# How does the scattering matrix of two spin-1/2 particles reduce to a few amplitudes, and does exchange remove one for e–Cs?

I am trying to describe elastic electron–caesium scattering at 7 eV with exchange and spin-orbit coupling both active. The spin matrix is 4×4, so it has 16 complex entries. How do the symmetries reduce this number? Does electron exchange remove a further amplitude? And why does the polarisation produced by scattering equal the analysing power?

## Answer

Parity leaves 8 amplitudes and time reversal leaves 6. A further condition, $c=0$, holds when the two colliding particles are identical. An electron and an atom are not, so e–Cs keeps all 6.

### Premises and conventions

- The electron has spin $\boldsymbol\sigma_1/2$. The atom is modelled as one level of definite parity with angular momentum $\boldsymbol\sigma_2/2$, and its nuclear spin is a spectator. The same level is occupied before and after the collision.
- The Hamiltonian is invariant under rotations, inversion and time reversal.
- $\mathbf k$ and $\mathbf k'$ are the initial and final relative wave vectors, with $|\mathbf k|=|\mathbf k'|=k$ and scattering angle $0<\theta<\pi$.
- $M(\mathbf k',\mathbf k)$ turns the initial spin state into the scattered amplitude. For an initial spin density matrix $\rho$ with unit trace, $d\sigma/d\Omega=\mathrm{Tr}(M\rho M^\dagger)$.

Define the unit vectors

$$
\hat n=\frac{\mathbf k\times\mathbf k'}{|\mathbf k\times\mathbf k'|},\qquad
\hat P=\frac{\mathbf k'+\mathbf k}{|\mathbf k'+\mathbf k|},\qquad
\hat K=\frac{\mathbf k'-\mathbf k}{|\mathbf k'-\mathbf k|}.
$$

Since $(\mathbf k'+\mathbf k)\cdot(\mathbf k'-\mathbf k)=0$ and $(\mathbf k'+\mathbf k)\times(\mathbf k'-\mathbf k)=2\,\mathbf k\times\mathbf k'$, they are orthonormal with $\hat P\times\hat K=\hat n$. I write $\sigma_{1n}=\boldsymbol\sigma_1\cdot\hat n$, and so on.

### Step 1: rotations

The 16 products of $\{1,\sigma_{1n},\sigma_{1P},\sigma_{1K}\}$ with $\{1,\sigma_{2n},\sigma_{2P},\sigma_{2K}\}$ are orthogonal under the trace, so they form a basis for 4×4 matrices. Expand $M$ in them.

A rotation carries $\mathbf k,\mathbf k'$, the three unit vectors and the spins along together. Any two pairs $(\mathbf k,\mathbf k')$ with the same $k$ and $\theta$ are related by a rotation. The 16 coefficients therefore depend on $k$ and $\theta$ alone.

### Step 2: parity leaves 8

Inversion reverses wave vectors and leaves spins unchanged. The internal parities cancel because the level is the same before and after, so

$$M(-\mathbf k',-\mathbf k)=M(\mathbf k',\mathbf k).$$

The reversed pair has the same $k$ and $\theta$, hence the same coefficients, while $\hat n\to\hat n$, $\hat P\to-\hat P$ and $\hat K\to-\hat K$. Every term with an odd number of factors along $\hat P$ or $\hat K$ must vanish. What remains is

$$
1,\ \sigma_{1n},\ \sigma_{2n},\ \sigma_{1n}\sigma_{2n},\ \sigma_{1P}\sigma_{2P},\ \sigma_{1K}\sigma_{2K},\ \sigma_{1P}\sigma_{2K},\ \sigma_{1K}\sigma_{2P}.
$$

### Step 3: time reversal leaves 6

Let $\Theta$ be the antiunitary time-reversal operator. The transition operator obeys $T=\Theta^{-1}T^\dagger\Theta$, and $M$ is $T$ on the energy shell times a real constant. In spin space this gives

$$M(\mathbf k',\mathbf k)=\Theta^{-1}M(-\mathbf k,-\mathbf k')^\dagger\,\Theta .$$

Follow one term through the right-hand side:

1. The adjoint conjugates its coefficient, and the antiunitary $\Theta$ conjugates it back.
2. The spin products are Hermitian, since $\boldsymbol\sigma_1$ and $\boldsymbol\sigma_2$ commute. The adjoint leaves them unchanged.
3. $\Theta^{-1}\boldsymbol\sigma_i\Theta=-\boldsymbol\sigma_i$.
4. Replacing $(\mathbf k,\mathbf k')$ by $(-\mathbf k',-\mathbf k)$ gives $\hat n\to-\hat n$, $\hat P\to-\hat P$, $\hat K\to\hat K$.

Thus $\sigma_{in}$ and $\sigma_{iP}$ keep their sign, while $\sigma_{iK}$ changes sign. The two mixed products $\sigma_{1P}\sigma_{2K}$ and $\sigma_{1K}\sigma_{2P}$ are odd and drop out. The result is

$$
\boxed{\begin{aligned}M={}&a+b(\sigma_{1n}+\sigma_{2n})+c(\sigma_{1n}-\sigma_{2n})\\&+m\,\sigma_{1n}\sigma_{2n}+g\,\sigma_{1P}\sigma_{2P}+h\,\sigma_{1K}\sigma_{2K}\end{aligned}}
$$

with six complex functions of $k$ and $\theta$.

### Step 4: what exchange does

**Identical colliding particles.** Interchanging the labels in both the initial and final states leaves $M$ unchanged, because the two fermion signs multiply to $+1$. This interchange swaps $\boldsymbol\sigma_1$ with $\boldsymbol\sigma_2$ and reverses $\mathbf k$ and $\mathbf k'$. It preserves $\hat n$ and every term except the $c$ term, which changes sign. Hence $c=0$, and five amplitudes remain.

**Electron and atom.** Antisymmetrisation acts on the projectile and the atomic electrons. It does not interchange the projectile with the whole atom, so it gives no condition on $c$. For example, if $M$ does not involve $\boldsymbol\sigma_2$, the boxed form reduces to $a+u\sigma_{1n}$, which means $b=c=u/2$.

Exchange instead appears in the spin-spin terms. Suppose that the atomic level has zero orbital angular momentum, so that $\boldsymbol\sigma_2/2$ is purely spin, and that the Hamiltonian contains no spin-dependent forces. Then $M$ is invariant under rotations of the spins alone, so it contains just $1$ and $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$. Hence $b=c=0$ and $m=g=h$. Since $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ is $1$ in the triplet and $-3$ in the singlet, the two amplitudes are

$$f_{\rm triplet}=a+m,\qquad f_{\rm singlet}=a-3m .$$

### Step 5: polarisation equals analysing power

Set $u=b+c$ and $v=b-c$, the coefficients of $\sigma_{1n}$ and $\sigma_{2n}$. For unpolarised particles $\rho=1/4$, and trace orthogonality gives

$$I_0=\tfrac14\mathrm{Tr}(MM^\dagger)=|a|^2+|u|^2+|v|^2+|m|^2+|g|^2+|h|^2 .$$

The electron polarisation produced along $\hat n$, and the analysing power for electrons polarised along $\hat n$, are

$$
\mathcal P_1=\frac{\mathrm{Tr}(\sigma_{1n}MM^\dagger)}{4I_0},\qquad
A_1=\frac{\mathrm{Tr}(M\sigma_{1n}M^\dagger)}{4I_0}=\frac{\mathrm{Tr}(\sigma_{1n}M^\dagger M)}{4I_0}.
$$

Split $M=D+E$, with $D=a+u\sigma_{1n}+v\sigma_{2n}+m\sigma_{1n}\sigma_{2n}$ and $E=g\sigma_{1P}\sigma_{2P}+h\sigma_{1K}\sigma_{2K}$.

- The terms of $D$ commute, so $DD^\dagger=D^\dagger D$. The coefficient of $\sigma_{1n}$ in this product is $2\,\mathrm{Re}(au^*+mv^*)$.
- From $\sigma_{iP}\sigma_{iK}=i\sigma_{in}$ one finds $EE^\dagger=E^\dagger E=|g|^2+|h|^2-2\,\mathrm{Re}(gh^*)\,\sigma_{1n}\sigma_{2n}$. This has no $\sigma_{1n}$ term.
- Each cross term of $D$ and $E$ retains spin factors transverse to $\hat n$, so its trace with $\sigma_{1n}$ is zero.

Therefore, and likewise for the atom with $u$ and $v$ interchanged,

$$
\boxed{\mathcal P_1=A_1=\frac{2\,\mathrm{Re}(au^*+mv^*)}{I_0},\qquad
\mathcal P_2=A_2=\frac{2\,\mathrm{Re}(av^*+mu^*)}{I_0}}
$$

Time reversal is essential here. If terms $r\,\sigma_{1P}\sigma_{2K}+s\,\sigma_{1K}\sigma_{2P}$ were restored, the same multiplication would give $\mathcal P_1-A_1=-4\,\mathrm{Im}(gs^*+rh^*)/I_0$, with $|r|^2+|s|^2$ added to $I_0$.

Subtracting the two boxed results isolates the amplitude that identical particles would lack:

$$A_1-A_2=\frac{4\,\mathrm{Re}[(a-m)c^*]}{I_0}.$$

### Numerical illustration: e–Cs at 7 eV

Take $\theta=$ 90° and treat the atom as infinitely heavy. With the nonrelativistic relation $k=\sqrt{2m_eE}/\hbar$, the wave number is 1.36 Å⁻¹. The following amplitudes, in units of $1/k$, are assumed model parameters:

| Amplitude | Real part | Imaginary part |
|---|---:|---:|
| $a$ | 0.80 | 0.50 |
| $b$ | 0.06 | 0.05 |
| $c$ | 0.05 | 0.04 |
| $m$ | −0.10 | 0.15 |
| $g$ | −0.12 | 0.14 |
| $h$ | −0.08 | 0.16 |

Nonzero $b$ and $c$ represent spin-orbit coupling, and the spin-spin amplitudes include exchange. The formulas above give:

| Model result | Value |
|---|---:|
| $I_0$ | 0.549 Å²/sr |
| $\mathcal P_1=A_1$ (electron) | 0.265 |
| $\mathcal P_2=A_2$ (atom) | 0.0307 |

For unpolarised atoms and fully polarised incident electrons, $\rho=(1\pm\sigma_{1n})/4$ gives $d\sigma/d\Omega=I_0(1\pm A_1)$. The model cross sections are 0.694 Å²/sr for electron spin along $+\hat n$ and 0.404 Å²/sr for spin along $-\hat n$. If the incident electrons are unpolarised instead, the scattered electrons have polarisation 0.265 along $\hat n$, the same number as the analysing power.

Step 5 relates the difference $A_1-A_2$ to $c$, and the figure shows both analysing powers when the tabulated $c$ is multiplied by a real factor $\lambda$, with $a$, $b$, $m$, $g$ and $h$ fixed at their values in the table. At $\lambda=0$, the condition for identical particles, the curves meet at 0.149. They separate as $c$ grows and reach the model values 0.265 for the electron and 0.0307 for the atom at $\lambda=1$.

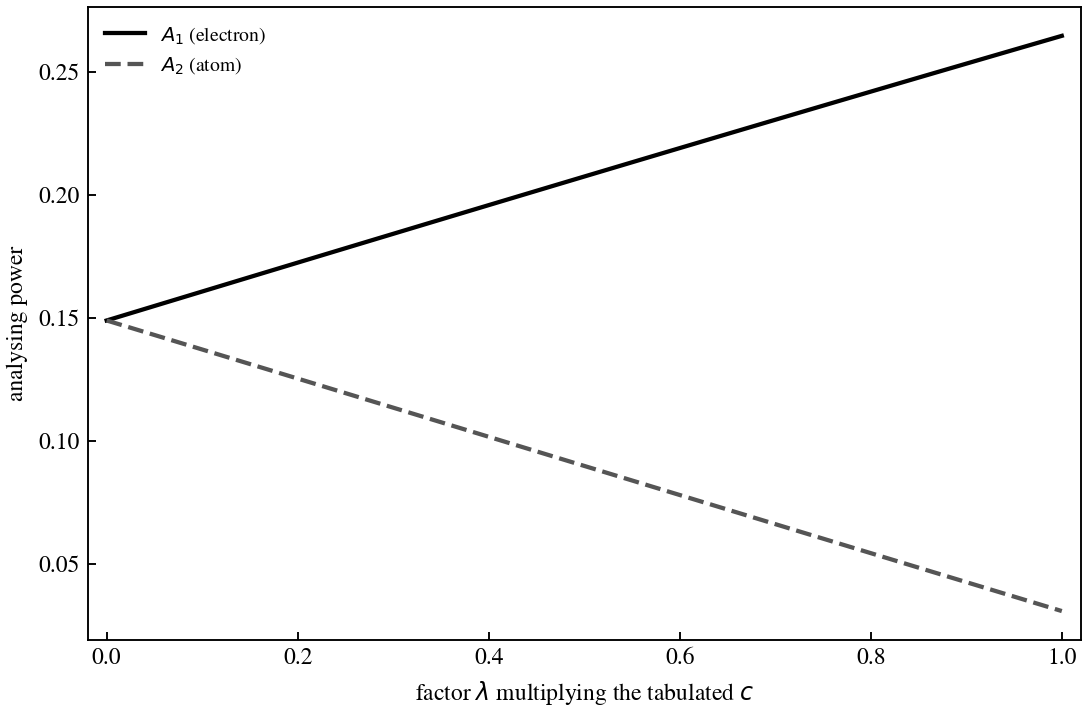

